# Minimum drive frequency for an insulating sputter target

## Estimate and premises

Positive ions charge the face of an insulating target, and the bias that accelerates them decays. I want the lowest drive frequency $f$ that keeps this decay below a tolerated loss $\Delta V$ in each period. The simplest balance gives

$$f_0=\frac{J d}{\varepsilon_r\varepsilon_0\,\Delta V},$$

with ion current density $J$, target thickness $d$ and relative permittivity $\varepsilon_r$. Below I find where this scaling holds and what replaces it elsewhere.

My case is a model SiO$_2$ target, 6 mm thick, at 1 mA/cm². I assume $\varepsilon_r=$ 4, an initial surface bias $V_0=$ 1000 V and a tolerated loss $\Delta V=$ 100 V. The ions are singly charged argon of mass $M=$ 40 amu. All results are the model's.

The premises are:

- The geometry is planar, and the dielectric neither leaks nor emits secondary electrons.
- The drive is rectangular. During the long hold the back electrode sits at a constant negative potential and the face collects ions. During a short pulse the face also collects electrons.
- $J$ at the face is constant throughout the period.
- Each hold starts at bias $V_0$, with a collisionless Child sheath of thickness $s$. Ions enter it at negligible speed, and it has a sharp electron edge.

I count the bias $V$ as plasma potential minus face potential, so $V>0$.

## Dimensional analysis

If $f$ depends on $J$, $d$, $\varepsilon=\varepsilon_r\varepsilon_0$ and $\Delta V$ alone, there are five quantities and four independent dimensions. One group remains:

$$\Pi=\frac{f\,\varepsilon_r\varepsilon_0\,\Delta V}{J d}=\frac{f}{f_0}.$$

So $\Pi$ is a constant, and the charge balance of a bare capacitor, $J/f=(\varepsilon/d)\,\Delta V$, sets it to 1.

The sheath and the electron pulse bring in further groups:

$$x=\frac{\Delta V}{V_0},\qquad \beta=\frac{\varepsilon_0/s}{\varepsilon_r\varepsilon_0/d}=\frac{d}{\varepsilon_r s},\qquad \delta=\frac{t_e}{T}.$$

Here $\beta$ compares the sheath capacitance with that of the target, $t_e$ is the pulse length and $T=1/f$. The task is now to find $\Pi(x,\beta,\delta)$.

## Charge balance at the face

Gauss's law at the face links its free charge to the fields on both sides. With the back electrode potential constant, the charge delivered during the hold obeys

$$J(T-t_e)=\frac{\varepsilon_r\varepsilon_0}{d}\Delta V+\varepsilon_0\,\Delta E_w,$$

where $\Delta E_w$ is the drop in the magnitude of the sheath field at the face. The second term is missing from $f_0$. It is positive, because the sheath field weakens as the bias falls.

I write it as $\varepsilon_0\Delta E_w=(\varepsilon_0/s)\,G\,\Delta V$, which defines the dimensionless factor $G$. Then

$$\boxed{f_{\min}=\frac{(1-\delta)\,f_0}{1+\beta G}}$$

For the sheath I measure $z$ from its initial electron edge towards the target. Child's law gives

$$\phi=V_0\left(\frac zs\right)^{4/3},\qquad E=\frac{4V_0}{3s}\left(\frac zs\right)^{1/3},\qquad s^2=\frac{4\varepsilon_0 v V_0}{9J},\qquad v=\sqrt{\frac{2eV_0}{M}},$$

where $\phi$ is the drop from the plasma potential. In my case $s=$ 5.23 mm and $\beta=$ 0.287.

The factor $G$ depends on whether the ions can rearrange within a period. Their speed at $z$ is $v(z/s)^{2/3}$, so they cross the sheath in $t_i=3s/v$. Inserting Child's law gives $f_0t_i=4\beta/(3x)$, and hence

$$\theta=f_{\min}t_i=\frac{4\beta}{3x}\,\frac{1-\delta}{1+\beta G}.$$

The ion response is therefore fixed by the groups I already have.

### Fast drive, $\theta\gg1$

The ion density keeps its initial profile. As the bias falls, the electron edge advances to $z=a$, and the region behind it becomes field-free. With $q=(a/s)^{1/3}$, the field at the face drops by $E(a)=4V_0q/(3s)$. Integrating the remaining field from $a$ to $s$ gives the remaining bias, so

$$x=\frac{4q-q^4}{3},\qquad G_{\rm fast}=\frac{4q}{3x}=\frac{4}{4-q^3}=1+\frac{27}{256}x^3+\dots$$

For small losses the sheath acts as a capacitor $\varepsilon_0/s$, and the first correction is cubic in $x$.

### Slow drive, $\theta\ll1$

The sheath follows Child's law at fixed $J$. Then $s\propto V^{3/4}$, so the field at the face scales as $V^{1/4}$, and

$$G_{\rm slow}=\frac{4}{3x}\left[1-(1-x)^{1/4}\right]=\frac13+\frac x8+\dots$$

The sheath now takes up one third of the small-loss charge it takes up under fast drive.

Child's law must hold up to the end of the hold, so the momentary transit time $t_i(V/V_0)^{1/4}$ must stay short against the decay time $V/|dV/dt|$. With the charge balance $J=[\varepsilon/d+(\varepsilon_0/3s)(V/V_0)^{-3/4}]\,|dV/dt|$ their ratio is

$$\frac{4\beta/3}{(V/V_0)^{3/4}+\beta/3}.$$

It is largest at the end of the hold, where $V/V_0=1-x$. The slow form therefore also requires $(1-x)^{3/4}\gg4\beta/3$.

### Bounds

Both factors grow with $x$ and reach $4/3$ at $x=1$. In both limits, then,

$$\frac{(1-\delta)f_0}{1+4\beta/3}\le f_{\min}<f_0 .$$

Driving above $f_0$ is thus sufficient in either limit, but more than is necessary.

## The electron pulse

Over a full period the electrons must cancel the ion charge, $JT=J_et_e$, so $\delta=J/J_e$. I take the ion flux at the Bohm speed $\sqrt{k_BT_e/M}$ and the pulse current as the one-way flux of Maxwellian electrons with the same edge density. Density and electron temperature $T_e$ cancel:

$$\delta=\sqrt{\frac{2\pi m_e}{M}}.$$

For argon this is 0.00928. When $\delta$ is small, it lowers $f_{\min}$ by the relative amount $\delta$. If I let $J_e$ vary freely instead, $f_{\min}$ vanishes as $\delta\to1$, because no pure ion interval remains. The halfway point is $\delta=1/2$.

## Regimes of each parameter

I vary one parameter at a time and let $s$ follow Child's law. Two crossovers organise the results. At $\beta=1$ the sheath and target capacitances are equal. At $\theta=1$ the ion transit equals one period. To locate the second I use the fast form with $G=1$ and $\delta=0$, which gives

$$\beta_i=\frac{3x}{4-3x}.$$

**Thickness.** Since $\beta\propto d$, a thin target is in the slow regime:

$$f_{\min}\simeq(1-\delta)f_0\,(1-\beta G_{\rm slow})\qquad(\beta\to0).$$

The leading law is $f\propto d$. For a thick target and $x\ll1$ the drive is fast, and

$$f_{\min}\simeq(1-\delta)\frac{J s}{\varepsilon_0\,\Delta V\,G_{\rm fast}}\left(1-\frac{1}{\beta G_{\rm fast}}\right)\qquad(\beta\to\infty).$$

The thickness has dropped out of the leading term: the sheath alone stores the charge. With my other inputs this plateau lies at 58.5 MHz.

Both forms of $f_{\min}$ start along the line $f_0\propto d$ and fall below it as the target thickens, the fast-drive form first, which then levels off towards the plateau. They are plotted against $d$ for argon at $J=$ 1 mA/cm², $\varepsilon_r=$ 4, $V_0=$ 1000 V and $\Delta V=$ 100 V. The slow-drive form applies only well to the left of $\theta=1$ and the fast-drive form only well to the right.

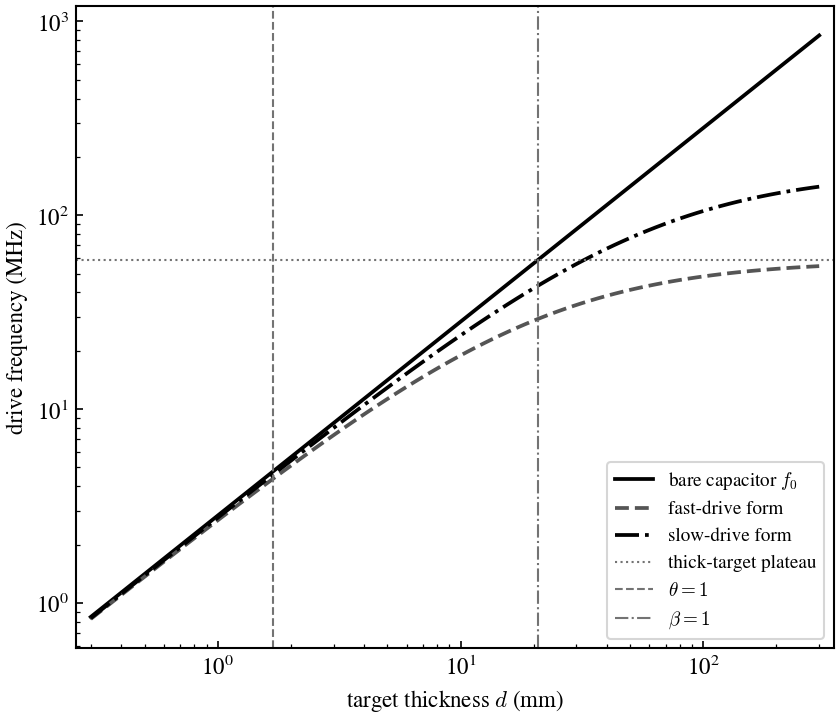

**Permittivity.** Here $\beta\propto1/\varepsilon_r$. A large $\varepsilon_r$ gives the thin-target form, with $f\propto1/\varepsilon_r$. Towards small $\varepsilon_r$ the plateau form would follow, but $\varepsilon_r\ge1$ limits $\beta$ to $d/s$.

**Ion current.** Child's law gives $s\propto J^{-1/2}$, hence $\beta\propto J^{1/2}$. At low current $f\propto J$, with relative correction $-\beta G_{\rm slow}$, which grows as $J^{1/2}$. At high current and $x\ll1$ the plateau form applies with $Js\propto J^{1/2}$, so $f\propto J^{1/2}$, with relative correction $-1/(\beta G_{\rm fast})\propto J^{-1/2}$.

**Initial bias at fixed $\Delta V$.** Now $s\propto V_0^{3/4}$, so $\beta\propto V_0^{-3/4}$ while $\beta/x\propto V_0^{1/4}$. At high bias the drive is fast and

$$f_{\min}\simeq(1-\delta)f_0(1-\beta).$$

The lower end is $V_0=\Delta V$, where $G=4/3$.

**Tolerated loss at fixed $V_0$.** This parameter leaves $\beta$ unchanged. Small losses mean fast drive, so $f\propto1/\Delta V$ with prefactor $(1-\delta)/(1+\beta)$. With the ion profile strictly frozen, the leading correction to $G$ is $27x^3/256$, which changes $f_{\min}$ by the relative amount $-27\beta x^3/[256(1+\beta)]$; corrections for finite $\theta$ are not included.

At the other end the whole bias is lost. The field at the face then falls from $4V_0/(3s)$ to zero, however the ions respond, and

$$f_{\rm end}=\frac{(1-\delta)J}{V_0\left(\varepsilon_r\varepsilon_0/d+4\varepsilon_0/3s\right)}.$$

For $1-x\ll1$ but still $(1-x)^{3/4}\gg4\beta/3$, the slow form gives

$$f_{\min}\simeq f_{\rm end}\left[1+(1-x)\right].$$

## Crossovers around my case

Each row changes one parameter and keeps the other inputs.

| Parameter | My case | $\theta=1$ | $\beta=1$ |
|---|---:|---:|---:|
| $d$ (mm) | 6 | 1.70 | 20.9 |
| $\varepsilon_r$ | 4 | 14.2 | 1.15 |
| $J$ (mA/cm²) | 1 | 0.0799 | 12.1 |
| $V_0$ (V), fixed $\Delta V$ | 1000 | 132 | 189 |
| $\Delta V$ (V), fixed $V_0$ | 100 | 297 | none |

The closed forms behind the table are short. The $\beta=1$ crossings lie at

$$d^*=\varepsilon_r s,\qquad \varepsilon_r^*=\frac ds,\qquad J^*=\frac{J}{\beta^2},\qquad V_0^*=V_0\,\beta^{4/3},$$

with $s$ and $\beta$ taken at my case. For $d$, $\varepsilon_r$ and $J$, the $\theta=1$ crossings follow from $\beta=\beta_i$. For the loss, $\Delta V_i=4\beta V_0/[3(1+\beta)]$. For $V_0$ I solve $4\beta/(3x)=1+\beta$ with both groups varying.

## Numbers

Without the sheath, the face potential would drift at 1.69 V/ns. That gives the following values.

| Quantity | Frequency (MHz) |
|---|---:|
| Bare-capacitor estimate $f_0$ | 16.9 |
| Fast-drive form | 13.0 |
| Slow-drive form | 15.3 |
| Complete loss of bias, $f_{\rm end}$ | 1.21 |

To choose between the two forms I check the transit time, $t_i=$ 226 ns. At the fast-drive frequency $\theta=$ 2.94, so an ion needs more than one period to cross the sheath. My case lies on the fast side of the crossover, and I take 13.0 MHz as the model's minimum frequency. Since $\theta$ is finite, this is the fast-limit value; the derivation supplies no interpolation between the two limits.

The sheath matters here because $\beta=$ 0.287: it lowers the requirement by the factor $1/(1+\beta G_{\rm fast})=$ 0.777. The electron pulse contributes the factor $1-\delta=$ 0.991. If I want a criterion that needs no sheath thickness, I drive above $f_0=$ 16.9 MHz, which satisfies the loss limit in both ion-response regimes.